# Capacitance eigenmodes of an N-wire bus, inferred from a wire pair

## Model and statement

A bus consists of $N\ge 2$ identical parallel wires, numbered $j=1,\dots,N$. Each wire is treated as one node of voltage $V_j$, with capacitance $C_g>0$ to ground and $C_c>0$ to each nearest neighbour. The two edge wires have one neighbour each and the same $C_g$ as the others. Each node is joined to an ideal source $u_j(t)$ through the same resistance $R$, which stands for wire and driver together. The model has no inductance, no leakage and no coupling beyond nearest neighbours.

**Spectrum.** The capacitance matrix has the eigenvalues and eigenvectors

$$C_m=C_g+4C_c\sin^2\frac{\theta_m}{2},\qquad v^{(m)}_j=\cos\left[\left(j-\tfrac12\right)\theta_m\right],\qquad \theta_m=\frac{m\pi}{N},\tag{1}$$

with $m=0,\dots,N-1$. The circuit equations separate into these modes, whose time constants $\tau_m=RC_m$ obey

$$RC_g\le\tau_m<R\,(C_g+4C_c).\tag{2}$$

**Inversion.** A pair, $N=2$, has a common mode $(1,1)$ with $\tau_+=RC_g$ and a differential mode $(1,-1)$ with $\tau_-=R(C_g+2C_c)$. Hence

$$C_g=\frac{\tau_+}{R},\qquad C_c=\frac{\tau_--\tau_+}{2R},\qquad \kappa\equiv\frac{C_c}{C_g}=\frac12\left(\frac{\tau_-}{\tau_+}-1\right).\tag{3}$$

**Prediction.** A bus with the same $R$, $C_g$ and $C_c$ as the pair has

$$\tau_m=\tau_+\cos\theta_m+\tau_-\,(1-\cos\theta_m).\tag{4}$$

## The data and what they give

The following readings on a pair of on-chip wires are made up for the exercise and rounded to the millivolt. Wire 1 is held at $U$ = 1000 mV and wire 2 at zero until the pair has settled. At $t=0$ the source of wire 1 switches to zero, and both voltages are sampled at $n=4$ times.

| $k$ | $t_k$ (ps) | $V_1$ (mV) | $V_2$ (mV) |
|---|---|---|---|
| 1 | 20 | 727 | −101 |
| 2 | 40 | 533 | −152 |
| 3 | 80 | 308 | −158 |
| 4 | 120 | 193 | −136 |

Each voltage reading has an error of zero mean and standard deviation $\sigma$ = 3 mV, rounding included. A separate measurement gives $R$ = 2000 Ω with standard deviation $\sigma_R$ = 20 Ω. All these errors are independent, and $U$ and the sampling times are taken as free of error. The task is to find $C_g$ and $C_c$ and to predict the time constants of an eight-wire bus.

The pair's parameters come out as follows. Every quoted uncertainty is one standard deviation, calculated to first order in the errors.

| Quantity | Value | Uncertainty |
|---|---|---|
| $\tau_+$ (ps) | 42.00 | 0.31 |
| $\tau_-$ (ps) | 106.26 | 0.76 |
| $C_g$ (fF) | 21.00 | 0.26 |
| $C_c$ (fF) | 16.07 | 0.26 |
| $\kappa$ | 0.765 | 0.013 |

## Proof of the spectrum

The charge on wire $j$ is

$$Q_j=C_gV_j+C_c\,(2V_j-V_{j-1}-V_{j+1}).$$

The conventions $V_0=V_1$ and $V_{N+1}=V_N$ remove the missing neighbours of the edge wires. This defines the symmetric matrix $\mathsf C$ in $\mathbf Q=\mathsf C\mathbf V$.

Try $v_j=\cos[(j-\tfrac12)\theta]$. The addition theorem gives $v_{j-1}+v_{j+1}=2v_j\cos\theta$, so

$$2v_j-v_{j-1}-v_{j+1}=4\sin^2(\theta/2)\,v_j.$$

The condition $v_0=v_1$ holds because the cosine is even. At the other edge,

$$v_{N+1}-v_N=-2\sin(N\theta)\sin(\theta/2),$$

which vanishes at $\theta=\theta_m$. For $m=0,\dots,N-1$ the angle $\theta_m/2$ lies in $[0,\pi/2)$. There $v_1=\cos(\theta_m/2)$ is nonzero, and $\sin^2(\theta_m/2)$ rises strictly from zero while staying below one. The $N$ eigenvalues are therefore distinct, and their eigenvectors form an orthogonal basis. This proves (1).

The current into node $j$ is $dQ_j/dt=(u_j-V_j)/R$. With equal resistances,

$$R\,\mathsf C\,\frac{d\mathbf V}{dt}+\mathbf V=\mathbf u.$$

Take the scalar product with $\mathbf v^{(m)}$ and use the symmetry of $\mathsf C$. The amplitude $q_m=\mathbf v^{(m)}\cdot\mathbf V$ then obeys

$$RC_m\frac{dq_m}{dt}+q_m=\mathbf v^{(m)}\cdot\mathbf u.$$

Each mode thus relaxes by itself with $\tau_m=RC_m$, and the range of the squared sine gives (2). For $N=2$ the squared sines are $0$ and $1/2$, which gives (3). Inserting (3) into (1), with $2\sin^2(\theta/2)=1-\cos\theta$, gives (4).

## From readings to time constants

For $t>0$ both sources are at zero. The capacitor charges are continuous at the switch, so the sum and the difference of the voltages both start at $U$:

$$X_\pm(t)=V_1\pm V_2=U e^{-t/\tau_\pm}.$$

Multiplying $R$ by any factor and dividing both capacitances by it leaves these curves unchanged. The separate value of $R$ is therefore needed to fix the scale of the capacitances.

The errors $\delta X_\pm=\delta V_1\pm\delta V_2$ each have variance $2\sigma^2$. Their covariance is $\sigma^2-\sigma^2=0$, so separate fits of the two modes have uncorrelated errors.

For either mode write $\gamma=1/\tau$, let $X_k$ be the value read at $t_k$, and put $y_k=\ln(U/X_k)$. The model is the line $y_k=\gamma t_k$. To first order $\delta y_k=-\delta X_k/X_k$, with variance $2\sigma^2/X_k^2$. This expansion presumes $\sqrt2\,\sigma\ll X_k$; the largest ratio $\sqrt2\,\sigma/X_k$ in the data is 0.074. Weighting each point by its inverse variance gives

$$\chi^2=\sum_k\frac{X_k^2\,(y_k-\gamma t_k)^2}{2\sigma^2},$$

which is least at

$$\gamma=\frac1W\sum_k X_k^2\,t_k\,y_k,\qquad W=\sum_k X_k^2\,t_k^2.\tag{5}$$

Equation (5), applied to the sums and to the differences, yields the tabulated $\tau_+$ and $\tau_-$. Equation (3) then yields $C_g$, $C_c$ and $\kappa$.

## How the errors carry through

**Time constants.** A change of the weights in (5) multiplies the residuals $y_k-\gamma t_k$, which vanish for error-free data, so it does not contribute at first order. What remains is

$$\delta\gamma=-\frac1W\sum_k X_k\,t_k\,\delta X_k,$$

with variance $2\sigma^2/W$. Since $\delta\tau=-\tau^2\,\delta\gamma$, the standard deviations of the time constants are

$$\sigma_\pm=\tau_\pm^2\,\sigma\sqrt{\frac{2}{W_\pm}}.\tag{6}$$

For a single sample at $x=t/\tau$, equation (6) gives the relative error $\sqrt2\,(\sigma/U)\,e^x/x$, which is least at $x=1$. A mode is thus best sampled at its own time constant, and both inferred time constants lie inside the sampled interval.

**Consistency.** The scaled residuals in $\chi^2$ are $n$ uncorrelated errors of unit variance, with their component along the vector $(X_kt_k)$ removed by the fit. The expected minimum is therefore $n-1$ per mode, or 6 for both together. The data give 6.0.

**Capacitances.** Put $r=\sigma_R/R$. Differentiating (3) gives

$$\delta C_g=\frac{\delta\tau_+}{R}-C_g\frac{\delta R}{R},\qquad \delta C_c=\frac{\delta\tau_--\delta\tau_+}{2R}-C_c\frac{\delta R}{R}.$$

The three errors on the right are uncorrelated, so

$$\sigma_g^2=\frac{\sigma_+^2}{R^2}+C_g^2r^2,\qquad \sigma_c^2=\frac{\sigma_+^2+\sigma_-^2}{4R^2}+C_c^2r^2,$$

$$\operatorname{cov}(C_g,C_c)=-\frac{\sigma_+^2}{2R^2}+C_gC_c\,r^2.$$

An error in $\tau_+$ moves the two capacitances in opposite directions, whereas an error in $R$ moves them together. Here the second effect is the larger, and the correlation coefficient $\operatorname{cov}(C_g,C_c)/(\sigma_g\sigma_c)$ is 0.32. The resistance cancels from $\kappa$, whose standard deviation is

$$\sigma_\kappa=\frac{\tau_-}{2\tau_+}\sqrt{\frac{\sigma_+^2}{\tau_+^2}+\frac{\sigma_-^2}{\tau_-^2}}.$$

## The eight-wire bus

The resistance also cancels from (4), so the predicted time constants have the variances

$$\sigma_m^2=\sigma_+^2\cos^2\theta_m+\sigma_-^2\,(1-\cos\theta_m)^2.$$

For $N=8$, under the premise that $R$, $C_g$ and $C_c$ are those of the pair:

| $m$ | $\tau_m$ (ps) | $\sigma_m$ (ps) |
|---|---|---|
| 0 | 42.0 | 0.3 |
| 1 | 46.9 | 0.3 |
| 2 | 60.8 | 0.3 |
| 3 | 81.7 | 0.5 |
| 4 | 106.3 | 0.8 |
| 5 | 130.9 | 1.1 |
| 6 | 151.7 | 1.3 |
| 7 | 165.6 | 1.5 |

The modes $m=0$ and $m=4$ repeat the pair's two time constants. For $m>N/2$ the cosine is negative and (4) extrapolates beyond $\tau_-$, so that $\sigma_m>\sigma_-$. For any $N$, the upper bound in (2) equals $2\tau_--\tau_+$ and has the variance $\sigma_+^2+4\sigma_-^2$. The readings on the pair place this bound at 170.5 ± 1.6 ps.

The eight time constants lie on one curve, which rises from $\tau_+$ at $\theta=0$, crosses $\tau_-$ at $\theta=\pi/2$ and levels off at the bound $2\tau_--\tau_+$ as $\theta\to\pi$. The curve is (4) plotted against the mode angle, with the pair's values $\tau_+$ = 42.0 ps and $\tau_-$ = 106.3 ps held fixed. It is the same for every $N$, since the number of wires only selects the angles $\theta_m=m\pi/N$ at which the modes lie.

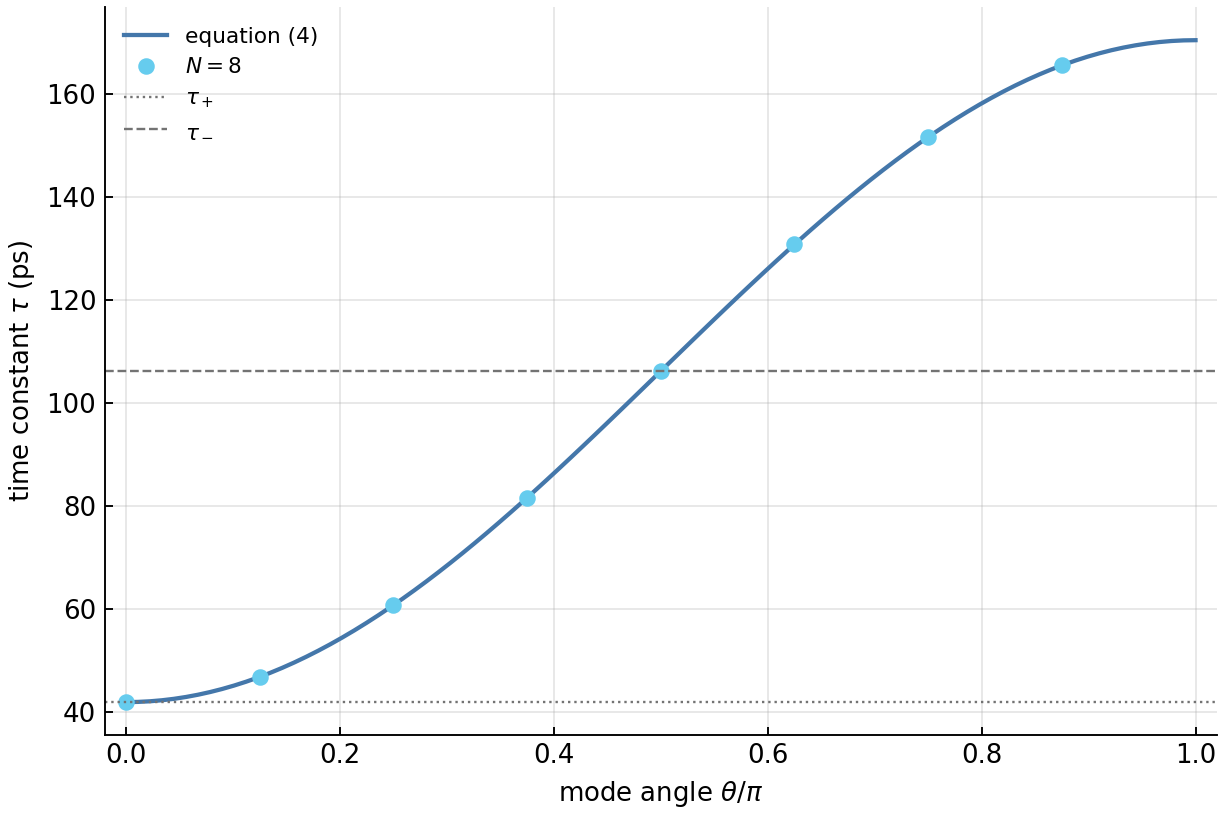

